# Overlap length under a suspended bridge: limits and scaling

## 1. Geometry and premises

The substrate is the plane $z=0$. A resist mask occupies the heights $H<z<H+t$. It has two windows, each of width $w$, separated by a bridge at $|x|<b/2$, and it is uniform along $y$. Nb is evaporated at $+\theta$ from the normal, moving toward $+x$, and then Al at $-\theta$, with $0<\theta<\pi/2$. Angles in formulas are in radians.

The premises are:

- Each beam is collimated, and its atoms fly straight and stay where they first land.
- The films have zero thickness in the geometry, so the first deposit changes neither the mask nor the landing plane.
- The walls of the cavity under the mask intercept no ray.

No property of either metal enters these premises. The overlap length $L$ is the length along $x$ covered both by Nb from the left window and by Al from the right window. The windows are infinitely wide except in Section 5.

The setting is $H$ = 1000 nm, $b$ = 500 nm and $\theta$ = 30°.

## 2. The overlap and its threshold

> **Predict.** Which corner of the bridge fixes the edge of the Nb film? Does the mask thickness $t$ matter?

A Nb ray passing through $(x_0,z)$ lands at $x_0+z\tan\theta$. It moves to the right as it descends, so a ray that clears the lower left corner $(-b/2,H)$ has cleared the whole left face. Nb from the left window therefore covers $x<a$, where

$$a=H\tan\theta-\frac b2 .$$

By mirror symmetry, Al from the right window covers $x>-a$. The two regions overlap if and only if $a>0$, and then

$$L=2H\tan\theta-b,\qquad \tan\theta>\beta\equiv\frac{b}{2H}. \tag{1}$$

The thickness $t$ has dropped out. Below the threshold angle $\theta_c=\arctan\beta$ the films leave a gap $b-2H\tan\theta$, which at small angles is $b-2H\theta-\tfrac23H\theta^3+\dots$

In the setting, $\beta$ = 0.250, $\theta_c$ = 14.0° and $L$ = 655 nm.

## 3. Scaling with the lengths

> **Predict.** If $H$ and $b$ are both doubled, what happens to $L$ and $\theta_c$? What if $H$ alone is doubled?

Dimensional analysis gives $L/b=f(H/b,\theta)$. Doubling both lengths thus doubles $L$ and leaves $\theta_c$ unchanged. A stretch of the $z$ axis keeps rays straight and landing points fixed, while multiplying $H$ and dividing $\tan\theta$ by the same factor. The two arguments of $f$ must therefore combine into one:

$$\frac Lb=u-1,\qquad u=\frac{2H\tan\theta}{b}.$$

The setting has $u$ = 2.31. Doubling $H$ alone doubles $u$ and multiplies $L$ by $(2u-1)/(u-1)$ = 2.76.

The local scaling exponents are

$$S_H=\frac{\partial\ln L}{\partial\ln H}=\frac{u}{u-1},\qquad S_b=\frac{\partial\ln L}{\partial\ln b}=-\frac1{u-1}.$$

Their sum is 1, as dimensional analysis requires. They separate two regimes.

**Low or wide bridge, $u\to1^+$.** Both exponents diverge in magnitude as $1/(u-1)$. At the given angle, the overlap vanishes if $H$ falls to $b/(2\tan\theta)$ = 433 nm, or if $b$ grows to $2H\tan\theta$ = 1155 nm.

**High or narrow bridge, $u\gg1$.** Here $L=2H\tan\theta\,(1-1/u)$, so the bridge width supplies a relative correction $-1/u$. The exponents become $S_H=1+1/u+\dots$ and $S_b=-1/u-\dots$

The crossover is $u=2$, where $|S_b|=1$ and $L=b$. Beyond it the overlap extends outside the footprint of the bridge. The setting lies on that side, with $S_H$ = 1.76 and $S_b$ = −0.764.

The threshold angle has its own limits:

$$\theta_c=\beta-\frac{\beta^3}{3}+\dots\quad(\beta\ll1),\qquad \theta_c=\frac\pi2-\frac1\beta+\frac1{3\beta^3}-\dots\quad(\beta\gg1).$$

The second follows from the first through $\arctan\beta=\pi/2-\arctan(1/\beta)$. They cross over at $b=2H$, where $\theta_c=\pi/4$.

## 4. Scaling with the angle

> **Predict.** Does the overlap open linearly in $\theta-\theta_c$, or as a square root?

**Near threshold.** Put $\varepsilon=\theta-\theta_c$. The addition formula for the tangent turns (1) into

$$L=2H(1+\beta^2)\frac{\tan\varepsilon}{1-\beta\tan\varepsilon}=2H(1+\beta^2)\left[\varepsilon+\beta\varepsilon^2+\left(\beta^2+\tfrac13\right)\varepsilon^3+\dots\right].$$

The onset is linear, with leading relative correction $\beta\varepsilon$. In the setting $\varepsilon$ = 0.279 rad. Keeping one, two and three terms gives 592, 633 and 652 nm, against 655 nm from (1).

**Near grazing incidence.** Put $\varphi=\pi/2-\theta$. Since $\tan\theta=\cot\varphi=1/\varphi-\varphi/3-\dots$,

$$L=\frac{2H}{\varphi}-b-\frac{2H\varphi}{3}-\dots$$

The overlap diverges as $1/\varphi$, with leading relative correction $-\beta\varphi$.

> **Predict.** At which angle does a small error in $\theta$, common to both beams, change $L$ by the smallest fraction?

The slope is $dL/d\theta=2H/\cos^2\theta$. Writing (1) as $L=2H\sin\varepsilon/(\cos\theta\cos\theta_c)$ gives

$$\frac1L\frac{dL}{d\theta}=\frac{\cos\theta_c}{\sin\varepsilon\,\sin\varphi}. \tag{2}$$

This behaves as $1/\varepsilon$ near threshold and as $1/\varphi$ near grazing. The sum $\varepsilon+\varphi=\pi/2-\theta_c$ is fixed, and $2\sin\varepsilon\sin\varphi=\cos(\varepsilon-\varphi)-\cos(\varepsilon+\varphi)$. The minimum of (2) therefore lies at $\varepsilon=\varphi$, which marks the crossover between the two regimes:

$$\theta_*=\frac\pi4+\frac{\theta_c}{2}.$$

For the given bridge $\theta_*$ = 52.0°, so the setting is on the threshold side. Its slope is 46.5 nm per degree, or 7.11% of $L$ per degree.

## 5. Finite windows

> **Predict.** With windows of finite width, does $L$ level off at large angles, or does it fall?

The upper corner of the left window's outer wall is at $(-b/2-w,\,H+t)$. Its shadow ends at $-b/2-w+(H+t)\tan\theta=a-s$, where

$$s=w-t\tan\theta .$$

For $s>0$, Nb covers the strip $[a-s,\,a]$ and Al covers its mirror image $[-a,\,s-a]$. Their intersection has length $2\min(a,\,s-a)$ when this is positive, so

$$L=\max\left\{0,\ \min\left[\,2H\tan\theta-b,\ \ b+2w-2(H+t)\tan\theta\,\right]\right\}. \tag{3}$$

The overlap rises until the strips coincide, then falls as they slide past each other. Equating the two branches gives the peak:

$$\tan\theta_1=\frac{b+w}{2H+t},\qquad L_{\max}=\frac{2Hw-bt}{2H+t}.$$

Equation (1) thus holds for $\theta_c<\theta\le\theta_1$. The falling branch reaches zero at

$$\tan\theta_2=\frac{b+2w}{2(H+t)}.$$

For a thin mask, $t\ll2Hw/(b+w)$, the peak is $L_{\max}=w-(b+w)\,t/(2H)+\dots$, so the window width sets the largest overlap. For a thick mask with $t\ge2Hw/b$, no angle gives any overlap.

Take a model mask with assumed values $w$ = 1500 nm and $t$ = 200 nm. It has $\theta_1$ = 42.3°, $L_{\max}$ = 1318 nm and $\theta_2$ = 55.6°. The given angle is below $\theta_1$, so (1) applies. Since $\theta_1<\theta_*$, this mask cuts off the growth of $L$ before the grazing regime begins. At the given angle, (1) requires $w\ge2H\tan\theta-b+t\tan\theta$ = 770 nm.

A sharp peak at $\theta_1$ marks where the overlap of this model mask leaves the curve for infinitely wide windows, both plotted against $\theta$ for $H$ = 1000 nm and $b$ = 500 nm. Up to that angle the two coincide, opening linearly at $\theta_c$. Beyond it (1) keeps growing, while the shadows of the outer walls bring (3) down from 1318 nm to zero at $\theta_2$.

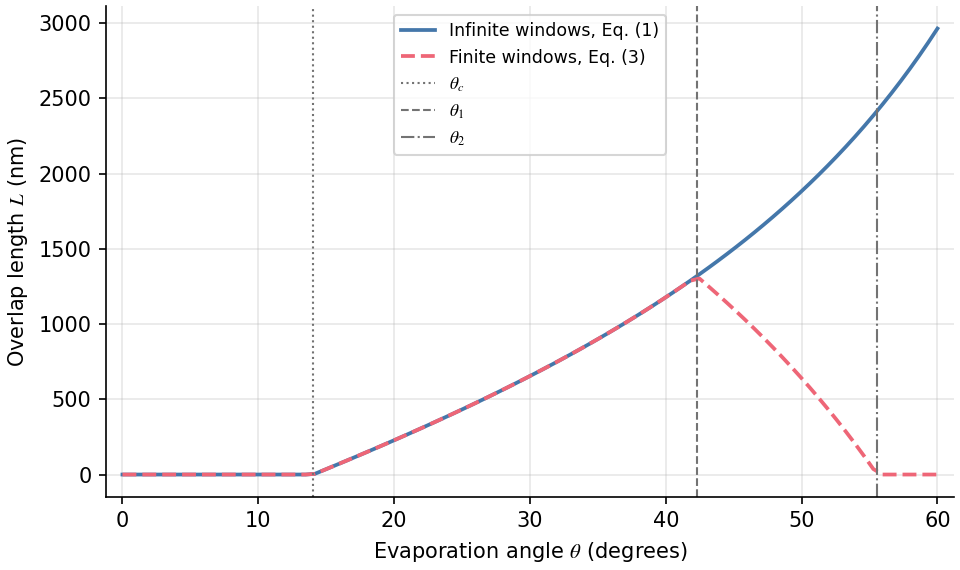

## 6. Finite collimation

Return to infinitely wide windows. Relax the first premise by letting each beam's directions in the $x$–$z$ plane fill the range of magnitudes from $\theta-\delta$ to $\theta+\delta$, with $0<\delta<\min(\theta,\varphi)$.

> **Predict.** How close to threshold can $\theta$ come before the blurred edges take up the whole overlap?

Each direction casts its own edge, so each film edge spreads over a width

$$p=H\left[\tan(\theta+\delta)-\tan(\theta-\delta)\right]=\frac{2H\delta}{\cos^2\theta}\left[1+\left(\tfrac13+\tan^2\theta\right)\delta^2+\dots\right].$$

The core reached by every direction of both beams has length $L_-=2H\tan(\theta-\delta)-b$, when this is positive. The region reached by some of each beam has length $L_+=2H\tan(\theta+\delta)-b=L_-+2p$.

To leading order $p=\delta\,dL/d\theta$, so (2) gives $p/L\approx\delta/\varepsilon$ near threshold and $p/L\approx\delta/\varphi$ near grazing. The edges are a small part of the overlap when both $\varepsilon\gg\delta$ and $\varphi\gg\delta$. On the threshold side the crossover is $\varepsilon=\delta$, where the core vanishes.

For an assumed half-spread $\delta$ = 1°, the model gives $p$ = 46.6 nm, $L_-$ = 609 nm and $L_+$ = 702 nm. Its core exists for $\theta$ above 15.0°.